# Appendix A. Twist averaging and the finite-size error of the kinetic energy

## A.1 Model, conventions and statement

Electrons of mass $m$ move without mutual interaction in a constant potential, which is taken as the zero of energy, so that their whole energy is kinetic. The temperature is zero. The cell has volume $\Omega$ and is spanned by three linearly independent vectors $\mathbf L_1,\mathbf L_2,\mathbf L_3$ of arbitrary lengths and angles. The lattice vectors are $\mathbf R=\sum_i l_i\mathbf L_i$ with integer $l_i$, and the reciprocal vectors $\mathbf G$ satisfy $e^{i\mathbf G\cdot\mathbf R}=1$. A bounded primitive cell $B$ of the reciprocal lattice has volume $v_B=(2\pi)^3/\Omega$.

A twist $\mathbf k$ is the boundary condition

$$\psi(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}\,\psi(\mathbf r),\tag{A1}$$

imposed on every orbital and on both spins alike. The twists $\mathbf k$ and $\mathbf k+\mathbf G$ give the same condition, so the twist average

$$\langle X\rangle=\frac1{v_B}\int_B X(\mathbf k)\,d^3k\tag{A2}$$

does not depend on the choice of $B$. The operator $H_{\mathbf k}=-\hbar^2\nabla^2/2m$ with condition (A1) has levels $0\le\varepsilon_1(\mathbf k)\le\varepsilon_2(\mathbf k)\le\dots$, each of which holds two electrons.

The levels can be filled in two ways. At fixed chemical potential $\mu>0$, all levels up to $\mu$ are occupied, and the electron number and the energy are

$$\mathcal N(\mathbf k,\mu)=2\sum_j\Theta(\mu-\varepsilon_j),\qquad \mathcal E(\mathbf k,\mu)=2\sum_j\varepsilon_j\,\Theta(\mu-\varepsilon_j),\tag{A3}$$

where $\Theta$ is the unit step with $\Theta(0)=1$. At fixed even electron number $N=2M$, the lowest $M$ levels are occupied at every twist:

$$E_N(\mathbf k)=2\sum_{j=1}^{M}\varepsilon_j(\mathbf k).\tag{A4}$$

The reference is the infinite gas, which has $2/(2\pi)^3$ states per unit volume and per unit volume of wave vector $\mathbf q$, with energies $\varepsilon(\mathbf q)=\hbar^2q^2/2m$. It fills a sphere of radius $\kappa(\mu)=\sqrt{2m\mu}/\hbar$, and its number and energy densities are

$$n(\mu)=\frac1{\pi^2}\int_0^{\kappa}q^2\,dq=\frac{\kappa^3}{3\pi^2},\qquad u(\mu)=\frac1{\pi^2}\int_0^{\kappa}\frac{\hbar^2q^4}{2m}\,dq=\frac35\,\mu\,n(\mu).\tag{A5}$$

Two statements are to be proved, each for a cell of any size and shape. At fixed $\mu$ the twist average has no finite-size error:

$$\frac{\langle\mathcal N(\mathbf k,\mu)\rangle}{\Omega}=n(\mu),\qquad \frac{\langle\mathcal E(\mathbf k,\mu)\rangle}{\Omega}=u(\mu).\tag{A6}$$

At fixed $N$ the average lies above the energy of the infinite gas of the same density:

$$\Delta E\equiv\langle E_N\rangle-\tfrac35N\varepsilon_F>0,\qquad \varepsilon_F=\frac{\hbar^2k_F^2}{2m},\qquad k_F=\left(\frac{3\pi^2N}{\Omega}\right)^{1/3}.\tag{A7}$$

Throughout, $[x]_+=\max(x,0)$, and "almost every" means all but a set of measure zero.

## A.2 First route: tiling of reciprocal space

### Unfolding the average

The eigenfunctions of $H_{\mathbf k}$ are the plane waves $e^{i\mathbf q\cdot\mathbf r}$ with $\mathbf q=\mathbf k+\mathbf G$, and their energies are $\varepsilon(\mathbf k+\mathbf G)$. As $\mathbf k$ runs over $B$, the point $\mathbf k+\mathbf G$ runs over the translated cell $B+\mathbf G$. These translates cover reciprocal space without gaps or overlaps. For any integrable function $f$, therefore,

$$\Big\langle\sum_{\mathbf G}f(\mathbf k+\mathbf G)\Big\rangle=\frac1{v_B}\sum_{\mathbf G}\int_{B+\mathbf G}f\,d^3q=\frac{\Omega}{(2\pi)^3}\int f(\mathbf q)\,d^3q.\tag{A8}$$

The shape of the cell has dropped out of the right-hand side, and its volume remains as a factor.

### Fixed chemical potential

At fixed $\mu$, the occupation of a plane wave is decided by its own energy, without reference to the other levels at that twist. Both sums in (A3) thus have the form required by (A8), with $f=2\Theta(\mu-\varepsilon)$ and $f=2\varepsilon\,\Theta(\mu-\varepsilon)$ respectively:

$$\langle\mathcal N\rangle=\frac{2\Omega}{(2\pi)^3}\int_{q\le\kappa}d^3q,\qquad \langle\mathcal E\rangle=\frac{2\Omega}{(2\pi)^3}\int_{q\le\kappa}\varepsilon(\mathbf q)\,d^3q.\tag{A9}$$

With $d^3q=4\pi q^2dq$ these are $\Omega$ times the integrals in (A5), which proves (A6).

### Fixed electron number

At fixed $N$, the occupation of a plane wave depends on its rank among the levels of the same twist. The wave $\mathbf q$ is degenerate with $\mathbf q+\mathbf G$, for $\mathbf G\ne0$, on the Bragg plane $2\mathbf q\cdot\mathbf G+G^2=0$. This plane lies at distance $G/2$ from the origin, so a bounded region meets finitely many such planes. The twists at which any degeneracy occurs have measure zero and do not affect the average.

Away from the planes, the rank of $\mathbf q$ is one plus the number of vectors $\mathbf G$ with $|\mathbf q+\mathbf G|<q$. The points of rank $j$ form the $j$th Brillouin zone. Let $D$ be the union of the first $M$ zones. It is bounded, because $\varepsilon_M(\mathbf k)$ cannot exceed the largest energy of $M$ plane waves with fixed vectors $\mathbf G$, and that energy is bounded on $B$.

For almost every twist, $M$ of the points $\mathbf k+\mathbf G$ lie in $D$, and they are the occupied ones. Apply (A8) first to the indicator function of $D$, and then to that function multiplied by $2\varepsilon$. The results are

$$\operatorname{vol}D=Mv_B,\qquad \langle E_N\rangle=\frac2{v_B}\int_D\varepsilon(\mathbf q)\,d^3q.\tag{A10}$$

Let $S$ be the Fermi sphere $q\le k_F$. By (A5) and the definition of $k_F$,

$$\operatorname{vol}S=\frac{4\pi}{3}k_F^3=Mv_B,\qquad \frac35N\varepsilon_F=\frac2{v_B}\int_S\varepsilon(\mathbf q)\,d^3q.\tag{A11}$$

The two energies are integrals of one function over two regions of equal volume. Their common part cancels in the difference. The remaining parts, $D\setminus S$ and $S\setminus D$, again have equal volumes, so the constant $\varepsilon_F$ can be subtracted from the integrand in both without changing the result:

$$\Delta E=\frac2{v_B}\left[\int_{D\setminus S}(\varepsilon-\varepsilon_F)\,d^3q+\int_{S\setminus D}(\varepsilon_F-\varepsilon)\,d^3q\right].\tag{A12}$$

Outside the sphere $\varepsilon>\varepsilon_F$, and inside it $\varepsilon<\varepsilon_F$. Both terms are therefore non-negative, and $\Delta E\ge0$. Among regions of given volume in reciprocal space, the sphere has the least energy.

### Strictness

Finitely many Bragg planes meet the surface of $S$, each in a circle or a point, and these cannot cover the surface. Choose a point of the surface that lies on none of them, and a small ball around it that meets no plane. The rank is constant in this ball, so the ball lies either wholly inside $D$ or wholly outside it.

In the first case, the part of the ball outside $S$ gives a positive contribution to the first integral of (A12). In the second case, the part inside $S$ gives a positive contribution to the second integral. Hence $\Delta E>0$, which proves (A7).

## A.3 Second route: images in real space and level counting

### The trace as a sum over images

This route works with the operator $e^{-\beta H_{\mathbf k}}$ and makes no use of its eigenfunctions. The parameter $\beta>0$ is a Laplace variable, and the electrons remain at zero temperature. Write $\tau=\beta\hbar^2/2m$. In infinite space the kernel of the operator solves the diffusion equation $\partial_\tau K=\nabla^2K$ and tends to a delta function as $\tau\to0$. It is the Gaussian

$$K_0(\mathbf r,\beta)=(4\pi\tau)^{-3/2}\,e^{-r^2/4\tau}.\tag{A13}$$

In the cell, form the sum over images

$$K_{\mathbf k}(\mathbf r,\mathbf r',\beta)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,K_0(\mathbf r-\mathbf r'-\mathbf R,\beta).\tag{A14}$$

Each term solves the diffusion equation. A shift of the summation vector shows that the sum obeys (A1) in $\mathbf r$. For two points inside the cell, the terms with $\mathbf R\ne0$ vanish as $\tau\to0$, and the remaining term tends to $\delta(\mathbf r-\mathbf r')$. By uniqueness of the solution of the diffusion equation, (A14) is the kernel of $e^{-\beta H_{\mathbf k}}$. Setting $\mathbf r'=\mathbf r$, integrating over the cell and including spin gives

$$Z(\mathbf k,\beta)\equiv2\sum_je^{-\beta\varepsilon_j(\mathbf k)}=2\Omega\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}K_0(\mathbf R,\beta).\tag{A15}$$

The term $\mathbf R=0$ is the trace of the infinite gas in a volume $\Omega$, and the other terms make up the finite-size error.

Introduce the angles $\theta_i=\mathbf k\cdot\mathbf L_i$, so that $\mathbf k\cdot\mathbf R=\sum_il_i\theta_i$. The twist average is the uniform average of each angle over a period. Thus $\langle e^{i\mathbf k\cdot\mathbf R}\rangle$ equals one for $\mathbf R=0$ and zero otherwise. The Gaussian series converges uniformly in $\mathbf k$ and can be averaged term by term:

$$\big\langle e^{-i\mathbf k\cdot\mathbf R}Z(\mathbf k,\beta)\big\rangle=2\Omega K_0(\mathbf R,\beta).\tag{A16}$$

### From the trace to the number of levels

Each level satisfies $e^{-\beta\varepsilon_j}=\beta\int_0^\infty e^{-\beta\varepsilon}\,\Theta(\varepsilon-\varepsilon_j)\,d\varepsilon$. It follows that $Z/\beta$ is the Laplace transform of the counting function $\mathcal N(\mathbf k,\varepsilon)$. Define the Fourier coefficients $C_{\mathbf R}(\varepsilon)=\langle e^{-i\mathbf k\cdot\mathbf R}\mathcal N(\mathbf k,\varepsilon)\rangle$. Since $\mathcal N\ge0$ and $\langle Z\rangle$ is finite, Fubini's theorem allows the energy integral and the twist average to be interchanged, and (A16) becomes

$$\beta\int_0^\infty e^{-\beta\varepsilon}\,C_{\mathbf R}(\varepsilon)\,d\varepsilon=2\Omega K_0(\mathbf R,\beta).\tag{A17}$$

With $\kappa=\kappa(\varepsilon)$ and $F(x)=\sin x-x\cos x$, the solution is

$$C_0=\frac{\Omega\kappa^3}{3\pi^2},\qquad C_{\mathbf R}=\frac{\Omega\,F(\kappa R)}{\pi^2R^3}\quad(\mathbf R\ne0).\tag{A18}$$

To verify it, integrate (A17) by parts, using $\beta\varepsilon=\tau\kappa^2$, $F(0)=0$ and $F'(x)=x\sin x$. The left-hand side becomes

$$\frac{\Omega}{\pi^2R}\int_0^\infty\kappa\sin(\kappa R)\,e^{-\tau\kappa^2}d\kappa=\frac{\Omega}{4(\pi\tau)^{3/2}}\,e^{-R^2/4\tau},\tag{A19}$$

which is $2\Omega K_0$. The limit $R\to0$ verifies $C_0$ in the same way. By Lerch's uniqueness theorem, two functions with the same Laplace transform agree at almost every $\varepsilon$. The counting function is continuous from the right, and by dominated convergence so are its coefficients. Therefore (A18) holds at every $\varepsilon>0$.

### Fixed chemical potential

The coefficient $C_0(\mu)$ is $\langle\mathcal N(\mathbf k,\mu)\rangle$, so the first of Eqs. (A6) is contained in (A18). For the energy, write each occupied level as $\varepsilon_j=\mu-(\mu-\varepsilon_j)$ and sum:

$$\mathcal E(\mathbf k,\mu)=\mu\,\mathcal N(\mathbf k,\mu)-\int_0^\mu\mathcal N(\mathbf k,\varepsilon)\,d\varepsilon.\tag{A20}$$

This is linear in $\mathcal N$, so averaging replaces $\mathcal N$ by $C_0$. Since $C_0\propto\varepsilon^{3/2}$, the integral is $\tfrac25\mu C_0(\mu)$. Hence $\langle\mathcal E\rangle=\tfrac35\mu C_0(\mu)$, which is the second of Eqs. (A6).

### Fixed electron number

When the lowest levels are filled with $N$ electrons, the number of electrons with energy above $\varepsilon$ is $[N-\mathcal N(\mathbf k,\varepsilon)]_+$. An electron in level $j$ is counted in this number for $0\le\varepsilon<\varepsilon_j$, so that

$$E_N(\mathbf k)=\int_0^\infty\big[N-\mathcal N(\mathbf k,\varepsilon)\big]_+\,d\varepsilon.\tag{A21}$$

The mean counting function is $C_0=N(\varepsilon/\varepsilon_F)^{3/2}$. Putting it in place of $\mathcal N$ gives the energy of the infinite gas:

$$\int_0^\infty[N-C_0]_+\,d\varepsilon=N\int_0^{\varepsilon_F}\Big[1-(\varepsilon/\varepsilon_F)^{3/2}\Big]d\varepsilon=\frac35N\varepsilon_F.\tag{A22}$$

The function $[x]_+$ is convex, and Jensen's inequality gives $\langle[N-\mathcal N]_+\rangle\ge[N-C_0]_+$ at each energy. Integration over $\varepsilon$ yields $\Delta E\ge0$.

The difference can be written out. Below $\varepsilon_F$, use $[x]_+=x+[-x]_+$ with $x=N-\mathcal N$; the average of the linear term cancels against (A22). Above $\varepsilon_F$, the integrand of (A22) is zero. What remains is

$$\Delta E=\int_0^{\varepsilon_F}\big\langle[\mathcal N-N]_+\big\rangle\,d\varepsilon+\int_{\varepsilon_F}^\infty\big\langle[N-\mathcal N]_+\big\rangle\,d\varepsilon.\tag{A23}$$

### Strictness

Suppose that $\Delta E=0$. The second integrand of (A23) then vanishes at almost every $\varepsilon>\varepsilon_F$ and, by continuity from the right, at $\varepsilon_F$ itself. So $\mathcal N(\mathbf k,\varepsilon_F)\ge N$ for almost every twist. Its mean is $N$, and it must therefore equal $N$ for almost every twist. All its Fourier coefficients with $\mathbf R\ne0$ then vanish.

Take any nonzero lattice vector $\mathbf R$ together with $2\mathbf R$, and set $x=k_FR>0$. By (A18), both $F(x)$ and $F(2x)$ must be zero. The double-angle formulas give

$$F(2x)=2F(x)\cos x+2x\sin^2x,\tag{A24}$$

so $\sin x=0$. But then $F(x)=-x\cos x=\pm x\ne0$, a contradiction. Hence $\Delta E>0$, which proves (A7) a second time.

## A.4 What each route assumes

**Shared premises.** Both routes take the energy to be a sum of one-electron levels, with two electrons per level and the same twist for both spins. Both weight all twists uniformly and continuously. For (A7), both compare with the infinite gas at density $N/\Omega$, with $N$ even. Neither requires a large or a symmetric cell.

The two expressions for the error agree term by term. Each equals

$$\Delta E=2\Big\langle\sum_{j\le M}[\varepsilon_j-\varepsilon_F]_++\sum_{j>M}[\varepsilon_F-\varepsilon_j]_+\Big\rangle.\tag{A25}$$

The first sum, over occupied levels above $\varepsilon_F$, is the integral over $D\setminus S$ in (A12) and the second integral in (A23). The second sum, over empty levels below $\varepsilon_F$, is the integral over $S\setminus D$ and the first integral in (A23).

**The first route** assumes that the states are labelled by wave vectors $\mathbf k+\mathbf G$, and that the energy is a function of that wave vector. Equation (A8) asks nothing of $f$ beyond integrability. The agreement with the infinite gas at fixed $\mu$ therefore extends to nonzero temperature, with the step replaced by the Fermi–Dirac function.

The inequality $\Delta E\ge0$ uses two facts: $D$ and $S$ have equal volumes, and no point outside $S$ has a lower energy than a point inside it. The parabolic form of $\varepsilon(\mathbf q)$ enters through the factor $3/5$ and through the proof of strictness, which sets a curved Fermi surface against flat zone boundaries. That last argument needs more than one dimension. On a ring of length $L$, the first $M$ zones form the interval $|q|\le M\pi/L$, which is the Fermi interval itself, and the fixed-$N$ error is zero.

**The second route** assumes that the kernel in infinite space is known and decays fast enough for the image sum to converge uniformly in the twist. It also needs a spectrum bounded below, so that the Laplace transform exists and can be inverted uniquely. Given the mean counting function, the two results follow from the form of the energy: (A20) is linear in $\mathcal N$, whereas (A21) is convex. No property of the Brillouin zones is used. Strictness rests on the explicit coefficients (A18) and on the presence of $2\mathbf R$ in the lattice along with $\mathbf R$.

This route also shows what the continuous average supplies. On a finite grid $\theta_i=2\pi p_i/P$, with $p_i=0,\dots,P-1$, the mean of $e^{i\mathbf k\cdot\mathbf R}$ is one whenever $P$ divides all three $l_i$, and zero otherwise. Those images survive in (A15) as positive terms. The grid-averaged trace then exceeds that of the infinite gas, and the first of Eqs. (A6) cannot hold at every $\mu$.

## A.5 Fourteen electrons in a cubic cell

Consider a model metal with an assumed density parameter $r_s$ = 3.25, defined by $N/\Omega=3/(4\pi r_s^3a_0^3)$, where $a_0$ is the Bohr radius. Take $m$ to be the free-electron mass. A cube holding 14 electrons, so that $M=7$, has side $L$ = 0.668 nm, and the Fermi energy is 4.74 eV. The unit of the levels is $\varepsilon_L=(\hbar^2/2m)(2\pi/L)^2$, equal to 3.37 eV, and $\varepsilon_F=(21/4\pi)^{2/3}\varepsilon_L$.

Write $\mathbf k=2\pi\mathbf t/L$ and $\mathbf G=-2\pi\mathbf g/L$, where $\mathbf g$ has integer components. Cubic symmetry reduces the twists to the wedge $\tfrac12\ge t_1\ge t_2\ge t_3\ge0$. In the variables $a=1-2t_1$, $b=1-2t_2$ and $c=1-2t_3$, the wedge is $0\le a\le b\le c\le1$, with uniform weight 6.

In units of $\varepsilon_L$, a level is $t^2$ plus the offset $\sum_i(g_i^2-2g_it_i)$. The first axis contributes $0$, $a$ or $2-a$ for $g_1=0,1,-1$, and at least 2 for other values. The other axes contribute likewise. The ten offsets that need to be compared are $0,a,b,c$ and the two ascending chains

$$a+b\le a+c\le b+c,\qquad 2-c\le2-b\le2-a.$$

Every other offset is at least $a+b+c$ or at least $2-c+a$, and each of these bounds is no smaller than seven of the ten. No chain member other than $a+b$ can lie below $c$, so $0,a,b,c$ are among the lowest seven.

The remaining three form an initial segment of each chain. They thus contain one member, the smaller, of each of the pairs $(a+b,\,2-a)$, $(a+c,\,2-b)$ and $(b+c,\,2-c)$. Using $\min(x,y)=x-[x-y]_+$ gives

$$\frac{E_N}{2\varepsilon_L}=7t^2+3(a+b+c)-[2a+b-2]_+-[a+b+c-2]_+-[b+2c-2]_+.\tag{A26}$$

The polynomial terms have the averages $\langle t^2\rangle=\tfrac14$ and $\langle a+b+c\rangle=\tfrac32$. In the first bracket, integrate over $c$ and $a$. The second bracket is symmetric and can be averaged over the unit cube, with $\sigma=3-a-b-c$ as the variable. In the third, integrate over $a$ and $b$. This gives

$$\begin{aligned}\langle[2a+b-2]_+\rangle&=\frac32\int_{2/3}^1(1-b)(3b-2)^2\,db=\frac1{72},\\ \langle[a+b+c-2]_+\rangle&=\frac12\int_0^1(1-\sigma)\,\sigma^2\,d\sigma=\frac1{24},\\ \langle[b+2c-2]_+\rangle&=2\int_{2/3}^1(3c-2)^2\,dc=\frac29.\end{aligned}\tag{A27}$$

Collecting the terms,

$$\frac{\langle E_N\rangle}{2\varepsilon_L}=\frac74+\frac92-\frac1{72}-\frac1{24}-\frac29=\frac{215}{36}.\tag{A28}$$

The infinite gas has an energy per electron of $\tfrac35\varepsilon_F$ = 2.847 eV. The table compares (A26) and (A28) with this value. It also lists the electron number (A3) that each twist would hold at $\mu=\varepsilon_F$.

| Twist $\mathbf t$ | $\mathcal N(\mathbf k,\varepsilon_F)$ | $E_N/N$ (eV) | Deviation from $\tfrac35\varepsilon_F$ (%) |
|---|---|---|---|
| $(0,0,0)$ | 14 | 2.888 | 1.44 |
| $(\tfrac12,0,0)$ | 20 | 3.249 | 14.13 |
| $(\tfrac12,\tfrac12,0)$ | 8 | 3.128 | 9.90 |
| $(\tfrac12,\tfrac12,\tfrac12)$ | 16 | 2.527 | -11.24 |
| $(\tfrac14,\tfrac14,\tfrac14)$ | 14 | 2.797 | -1.73 |
| Average over all twists | 14 | 2.874 | 0.97 |

Single twists fall on both sides of the bulk value, so the bound (A7) is a property of the average. At fixed $N$, averaging reduces the model's error from 41.1 meV per electron for the periodic cell to $\Delta E/N$ = 27.8 meV. Both $E_N$ and $\varepsilon_F$ are proportional to $\varepsilon_L$, so these errors scale as $r_s^{-2}$, and the percentages are independent of the density. At fixed $\mu=\varepsilon_F$ the electron number changes from twist to twist, its mean is 14, and by (A6) the error of the averaged kinetic energy is zero.

Equation (A26) gives the fixed-$N$ energy between the tabulated twists as well, and the figure shows $E_N/N$ along three lines from $\mathbf t=0$ to the zone boundary, for $N$ = 14 and $r_s$ = 3.25. Each kink marks a crossing of occupied and empty levels, and of the three lines only the body diagonal passes below the value for the infinite gas, 2.847 eV. The average over all twists lies 27.8 meV above that value, a gap much smaller than the variation from twist to twist but positive, as (A7) requires.

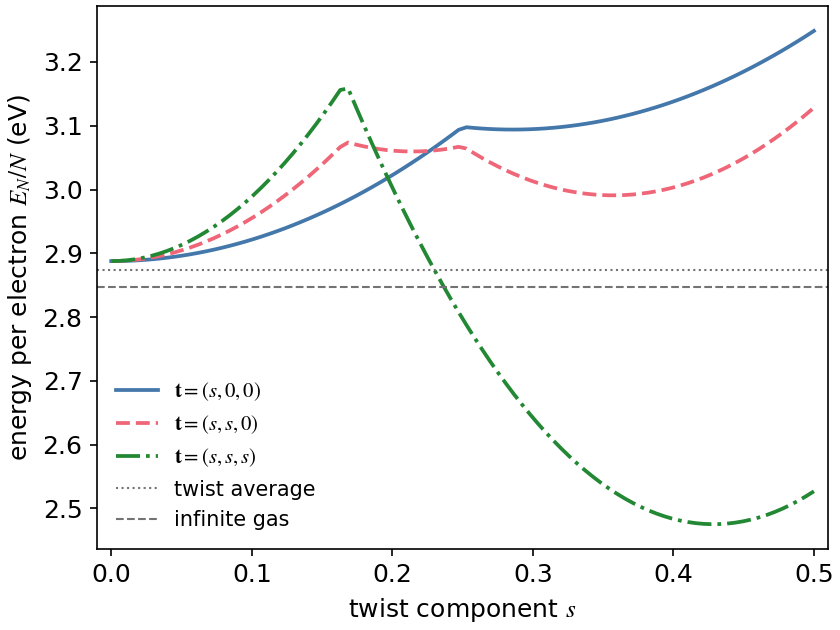

